# Largest inscribed square and worst-case series noise of an SRAM cell

The series-noise margin of a stored state equals the side of the largest square inscribed in the lobe of the butterfly diagram that belongs to that state. The margin of the cell is the smaller of the two lobe values.

## Premises and conventions

**P1. Inverters.** The two storage nodes have voltages $x$ and $y$ between 0 and the supply voltage $V_{DD}$. Inverter 1 has input $u$, drives node $y$ and has the static characteristic $f(u)$. Inverter 2 has input $v$, drives node $x$ and has the characteristic $g(v)$. The inputs draw no dc current. Both functions are defined for all real inputs, take values in $[0,V_{DD}]$, and are continuous and strictly decreasing, with bounded slope and at most finitely many corners. The butterfly diagram consists of curve 1, $y=f(x)$, and curve 2, $x=g(y)$, drawn with equal scales on both axes.

**P2. Noise.** Ideal voltage sources in series with the inputs make $u=x+n_1$ and $v=y-n_2$. For equal sources, $n_1=n_2=n$, an equilibrium satisfies

$$y=f(x+n),\qquad x=g(y-n). \tag{1}$$

Its abscissa is therefore a fixed point of the loop map

$$h_n(x)=g\big(f(x+n)-n\big), \tag{2}$$

which by P1 increases strictly with both $x$ and $n$. The loop gain is $h_n'=f'(u)\,g'(v)$.

**P3. Bistability.** Without noise there are three equilibria $A$, $M$, $B$, with $x_A<x_M<x_B$ and hence $y_A>y_M>y_B$. On the four intervals into which they divide the $x$ axis, $h_0(x)-x$ has the signs $+,-,+,-$ from left to right. The stored states are $A$ ($x$ low, $y$ high) and $B$. Positive sources raise the low input and lower the high input of $A$ and are called adverse to $A$. Negative sources are adverse to $B$.

**P4. Dynamics.** Each node moves toward the static output of its inverter:

$$\dot x=k_x\,[g(v)-x],\qquad \dot y=k_y\,[f(u)-y]. \tag{3}$$

The rates $k_x$ and $k_y$ are positive Lipschitz functions of the node and input voltages.

A state *survives* a disturbance if the cell, started in that state, returns to it after the sources are removed. Constant sources *destroy* it if the cell, left to settle under them and then released, ends in the other stored state.

The lobes are the sets

$$L_A=\{y\le f(x),\ x\ge g(y),\ x\le x_M\},$$

$$L_B=\{y\ge f(x),\ x\le g(y),\ y\le y_M\}.$$

Squares have their sides parallel to the axes, and $s_A$, $s_B$ are the sides of the largest squares contained in $L_A$, $L_B$.

## Theorem

Under P1 to P4:

1. Equal adverse dc sources of size $n$ destroy $A$ if and only if $n>s_A$. At $n=s_A$ the equilibrium that carries the state still exists, and any increase of $n$ removes it.
2. Equal adverse sources are the worst case: $A$ survives all piecewise continuous sources with $|n_1(t)|,\,|n_2(t)|\le s_A$.
3. Two opposite corners of a largest square lie on the two curves. If the curves are differentiable there, their tangents at these corners are parallel, the curves displaced by the noise $n=s_A$ are tangent to each other, and the loop gain is 1.
4. The same holds for $B$ with $s_B$, and the static noise margin of the cell is

$$\mathrm{SNM}=\min(s_A,s_B). \tag{4}$$

## Proof

### Step 1. Location of the lobe

Let $R$ be the set of points with $y\le f(x)$ and $x\ge g(y)$. Since $g$ decreases, each point of $R$ obeys

$$x\ge g(y)\ge g(f(x))=h_0(x).$$

By P3, either $x_A\le x\le x_M$ or $x\ge x_B$. Thus $R$ consists of two separated parts.

The first part is $L_A$. In it $y\le f(x_A)=y_A$, and $g(y)\le x_M=g(y_M)$ gives $y\ge y_M$. The lobe is therefore a closed subset of the rectangle $[x_A,x_M]\times[y_M,y_A]$. The second part, called the tail, has $x\ge x_B$ and $y\le f(x_B)=y_B$.

### Step 2. When a square fits

Consider the square $[a,a+n]\times[b-n,b]$, with side $n\ge0$ and upper left corner $(a,b)$. It lies in $R$ if and only if

$$b\le f(a+n),\qquad a\ge g(b-n). \tag{5}$$

These conditions are necessary because the upper right and lower left corners must belong to $R$. They are sufficient because each point $(x,y)$ of the square then satisfies

$$y\le b\le f(a+n)\le f(x),\qquad x\ge a\ge g(b-n)\ge g(y).$$

A square is connected, so it lies wholly in the lobe or wholly in the tail. It lies in the lobe when $a\le x_M$.

### Step 3. Squares and equilibria

For $n\ge0$ the following statements are equivalent:

- (i) A square of side $n$ fits in $L_A$.
- (ii) $h_n(a)\le a$ for some $a\le x_M$.
- (iii) Equations (1) have a solution with $x\le x_M$.

If (i) holds, (5) and the decrease of $g$ give

$$a\ge g(b-n)\ge g\big(f(a+n)-n\big)=h_n(a), \tag{6}$$

which is (ii). If (ii) holds, the continuous function $h_n(x)-x$ is nonpositive at $a$, and it is positive for $x<0$ because $g\ge0$. By the intermediate value theorem it vanishes at some $x\le a$, which is (iii). If (iii) holds, the solution $(x,y)$ satisfies (5) with equality. It is then the upper left corner of a square of side $n$ in $L_A$, which is (i).

The lobe is closed and bounded, so a largest square exists. Its side is positive: $h_0(a)<a$ between $x_A$ and $x_M$, and by continuity (ii) persists for small $n>0$. A square that fits contains squares of each smaller side. Hence, for $n\ge0$,

$$\text{an equilibrium with }x\le x_M\text{ exists}\iff n\le s_A. \tag{7}$$

### Step 4. The cell settles

Take constant sources and put $\xi=g(v)-x$ and $\eta=y-f(u)$, so that $\dot x=k_x\xi$ and $\dot y=-k_y\eta$. The chain rule gives, at almost every instant,

$$\dot\xi=-k_x\xi+|g'|\,k_y\eta,\qquad \dot\eta=|f'|\,k_x\xi-k_y\eta. \tag{8}$$

The cross coefficients of this linear system are nonnegative. A trajectory therefore cannot leave the quadrant $\xi,\eta\ge0$ or the quadrant $\xi,\eta\le0$ once it has entered it. A trajectory that enters neither keeps $\xi\eta<0$, so that by continuity neither factor changes sign.

In each case $x$ and $y$ are eventually monotonic. By (3) they stay in $[0,V_{DD}]$, so they converge. Their velocities then converge as well, and the limits must be zero. Each trajectory thus ends at an equilibrium.

### Step 5. Survival

Let $(x^*,y^*)$ be an equilibrium given by (7) for $n=s_A$. Its square lies in $L_A$, so $x_A\le x^*\le x_M-s_A$ and $y^*\le y_A$. The quadrant

$$T=\{x\le x^*,\ y\ge y^*\}$$

therefore contains $A$ but neither $M$ nor $B$.

Let $n_1(t),\,n_2(t)\le s_A$. On the edge $x=x^*$ of $T$,

$$g(y-n_2)\le g(y^*-s_A)=x^*,$$

so $\dot x\le0$. On the edge $y=y^*$,

$$f(x+n_1)\ge f(x^*+s_A)=y^*,$$

so $\dot y\ge0$. The Lipschitz velocity field nowhere points out of $T$, and by Nagumo's invariance theorem the cell stays in $T$, during the disturbance and after it. By Step 4 it ends at $A$, the one noise-free equilibrium in $T$. This proves part 2 and the survival half of part 1.

### Step 6. Destruction

Let $n>s_A$. By Step 4 the cell settles at a solution of (1). By Step 2 the square attached to that solution lies in $R$, and it is too large for the lobe. It lies in the tail, so the cell has reached the quadrant

$$T'=\{x\ge x_B,\ y\le y_B\}.$$

Now remove the sources. On the edge $x=x_B$ one has $g(y)\ge x_B$, so $\dot x\ge0$. On the edge $y=y_B$ one has $f(x)\le y_B$, so $\dot y\le0$. The cell stays in $T'$ and ends at $B$, the one noise-free equilibrium there. This completes part 1.

### Step 7. Tangency and unit loop gain

At $n=s_A$,

$$h_{s_A}(x)-x\ge0\qquad\text{for all }x\le x_M. \tag{9}$$

Otherwise (ii) would hold by continuity for a slightly larger $n$, and a larger square would fit.

For a largest square, (9) turns both inequalities of (6) into equalities. Its upper left corner is thus an equilibrium $(x^*,y^*)$. With $u^*=x^*+s_A$ and $v^*=y^*-s_A$, the upper right corner $(u^*,y^*)$ lies on curve 1 and the lower left corner $(x^*,v^*)$ lies on curve 2.

Since $x^*<x_M$, the function in (9) has an interior minimum at $x^*$. If $f$ and $g$ are differentiable at $u^*$ and $v^*$, its derivative vanishes there:

$$f'(u^*)\,g'(v^*)=1. \tag{10}$$

In the $(x,y)$ plane curve 1 has slope $f'$ and curve 2 has slope $1/g'$, so (10) makes the tangents at the two corners parallel. The curves of (1) are curve 1 moved left by $n$ and curve 2 moved up by $n$. At $n=s_A$ these displacements bring both corners to $(x^*,y^*)$, where the displaced curves meet with equal slopes. This proves part 3.

Linearising (3) about an equilibrium gives

$$J=\begin{pmatrix}-k_x&k_xg'\\ k_yf'&-k_y\end{pmatrix},\qquad \det J=k_xk_y\,(1-f'g').$$

The trace is negative. An equilibrium with loop gain below 1 is therefore asymptotically stable, and at (10) one eigenvalue is zero.

### Step 8. The other state

For $y=f(x)$, the difference $f(g(y))-y=f(h_0(x))-f(x)$ has the sign opposite to that of $h_0(x)-x$. Since $y$ falls as $x$ rises, P3 keeps its form when $(x,f)$ and $(y,g)$ are exchanged. The exchange interchanges $A$ with $B$ and $L_A$ with $L_B$, and it reverses the polarity of the sources. Steps 1 to 7 then apply to $B$.

Both states survive all sources of magnitude up to $\min(s_A,s_B)$. At any larger magnitude, equal sources of the appropriate polarity destroy one of them. This proves (4).

## The square measured along diagonals

Each line $y-x=w$ meets each curve once, because $f(u)-u$ and $v-g(v)$ are strictly monotonic and unbounded in both directions. The intersections $(u,f(u))$ and $(g(v),v)$ are fixed by

$$f(u)-u=w,\qquad v-g(v)=w.$$

They differ by the same amount $\sigma(w)=u-g(v)$ in both coordinates, so $(g(v),f(u))$ solves (1) with $n=\sigma$. Conversely, each solution of (1) arises in this way, with $w=y-x-n$.

Write $w_A$, $w_M$, $w_B$ for $y-x$ at the three noise-free equilibria. By Step 1 the lobe $L_A$ has $w_M\le w\le w_A$, and the tail has $w\le w_B$. Equation (7) and Step 8 then give

$$s_A=\max_{w_M\le w\le w_A}\sigma(w),\qquad s_B=\max_{w_B\le w\le w_M}\big[-\sigma(w)\big]. \tag{11}$$

For differentiable curves,

$$\frac{d\sigma}{dw}=\frac{1}{f'-1}-\frac{g'}{1-g'}=\frac{f'g'-1}{(1-f')(1-g')},$$

so $\sigma$ is stationary where the loop gain is 1.

## Illustration: 8T cell with decoupled read port at 0.6 V

The model cell has two cross-coupled inverters, two write access transistors and a read stack of two transistors. One gate of the stack is tied to a storage node and the other to the read word line. During hold and read the write transistors are off and are taken to carry no current, and the gates draw no dc current. The read port then leaves $f$ and $g$ unchanged, so the read margin equals the hold margin.

At $V_{DD}$ = 0.6 V, assume the characteristics

$$f(u)=\frac{V_{DD}}{1+e^{\beta_1(u-V_1)}},\qquad g(v)=\frac{V_{DD}}{1+e^{\beta_2(v-V_2)}},\qquad \beta_i=\frac{4G_i}{V_{DD}}.$$

The assumed midpoint voltages are $V_1$ = 0.27 V and $V_2$ = 0.30 V, and the assumed peak gain magnitudes are $G_1$ = 8 and $G_2$ = 6. All results below belong to this model.

Expressed through $y=f(x+n)$, the loop gain is

$$h_n'=\beta_1\,y\left(1-\frac{y}{V_{DD}}\right)\frac{G_2}{\cosh^2[\beta_2(y-n-V_2)/2]}.$$

Its logarithm is strictly concave in $y$, so $h_n(x)-x$ has at most two stationary points. For $n=0$ it has zeros at $x_A$ = 0.00369 mV, at $x_M$ = 269.4 mV, and at $x_B$, which lies 0.00369 mV below the supply. By Rolle's theorem there are no others and all three are simple, so P3 holds.

With $X=x/V_{DD}$ and $Y=y/V_{DD}$, equations (1) and (10) become

$$n=V_1+\frac{1}{\beta_1}\ln\frac{1-Y}{Y}-x=y-V_2-\frac{1}{\beta_2}\ln\frac{1-X}{X}, \tag{12}$$

$$16\,G_1G_2\,X(1-X)\,Y(1-Y)=1. \tag{13}$$

A solution with $n>0$ and $x<x_M$ is the largest square. Indeed, $h_n(x)-x$ then has a double zero there and another zero beyond $x_B$, which together account for both stationary points. It has no further zero and is positive at $x_M$, so it is nonnegative for $x\le x_M$, and any larger $n$ violates (ii).

Inserting the root $Y>1/2$ of (13) into (12) leaves one equation for $X$. Its numerical solution, and that of the exchanged equations for $B$, give the following values. In lobe $B$ the inputs are $u^*=x^*-s_B$ and $v^*=y^*+s_B$.

| Quantity at the threshold | Lobe $A$ | Lobe $B$ |
|---|---|---|
| Node voltage $x^*$ (mV) | 20.2 | 561.2 |
| Node voltage $y^*$ (mV) | 575.0 | 13.2 |
| Input $u^*$ (mV) | 211.2 | 341.1 |
| Input $v^*$ (mV) | 383.9 | 233.2 |
| Gain $-f'(u^*)$ | 1.280 | 0.688 |
| Gain $-g'(v^*)$ | 0.781 | 1.453 |
| Loop gain | 1.000 | 1.000 |
| Side of the square (mV) | 191.0 | 220.0 |

In each lobe one inverter has a gain magnitude above 1 and the other below 1, and their product is 1. The diagonal of the largest square in $L_A$ lies at $w$ = 363.7 mV, where $\sigma$ = 191.0 mV. On the diagonals 20 mV below and above it, $\sigma$ has the smaller values 189.1 mV and 188.8 mV, in accordance with (11).

The maximum of $\sigma(w)$, plotted for the model cell at $V_{DD}$ = 0.6 V, has the height $s_A$ = 191.0 mV, less than the depth $s_B$ = 220.0 mV of the minimum. Equal sources $n$ have their equilibria where $\sigma(w)=n$, so the three zeros are, from left to right, the noise-free equilibria $B$, $M$ and $A$. As $n$ rises from zero, the equilibria that start at $M$ and $A$ approach each other, merge at the maximum when $n=s_A$ and then vanish; for negative sources those that start at $M$ and $B$ merge at the minimum when $n=-s_B$.

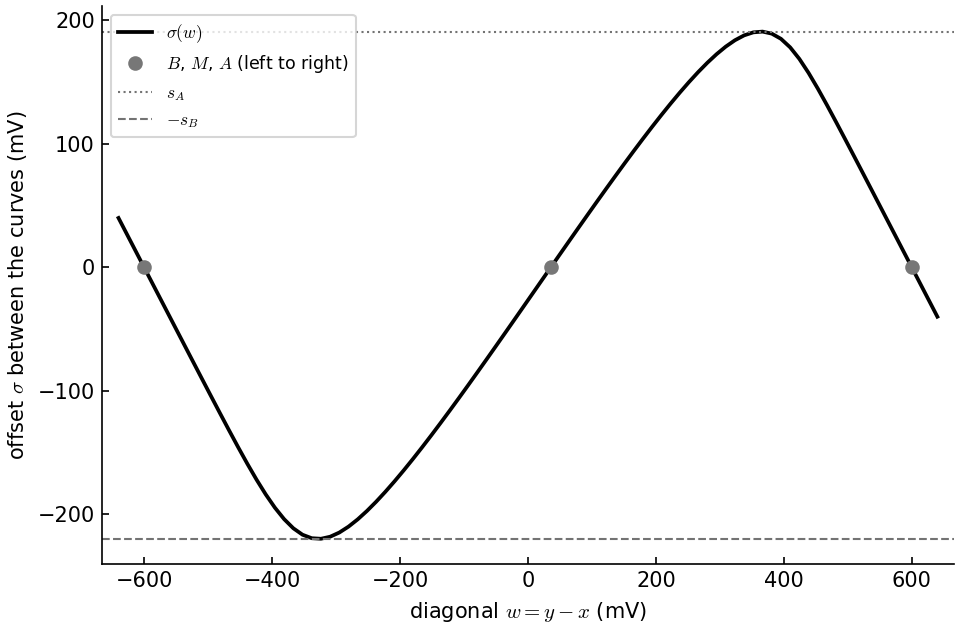

Lobe $A$ has the smaller square, so the margin of the model cell in hold and in read is SNM = 191.0 mV. Equal dc sources of 200 mV lie between $s_A$ and $s_B$: they destroy $A$ when adverse to it, while $B$ survives them in either polarity.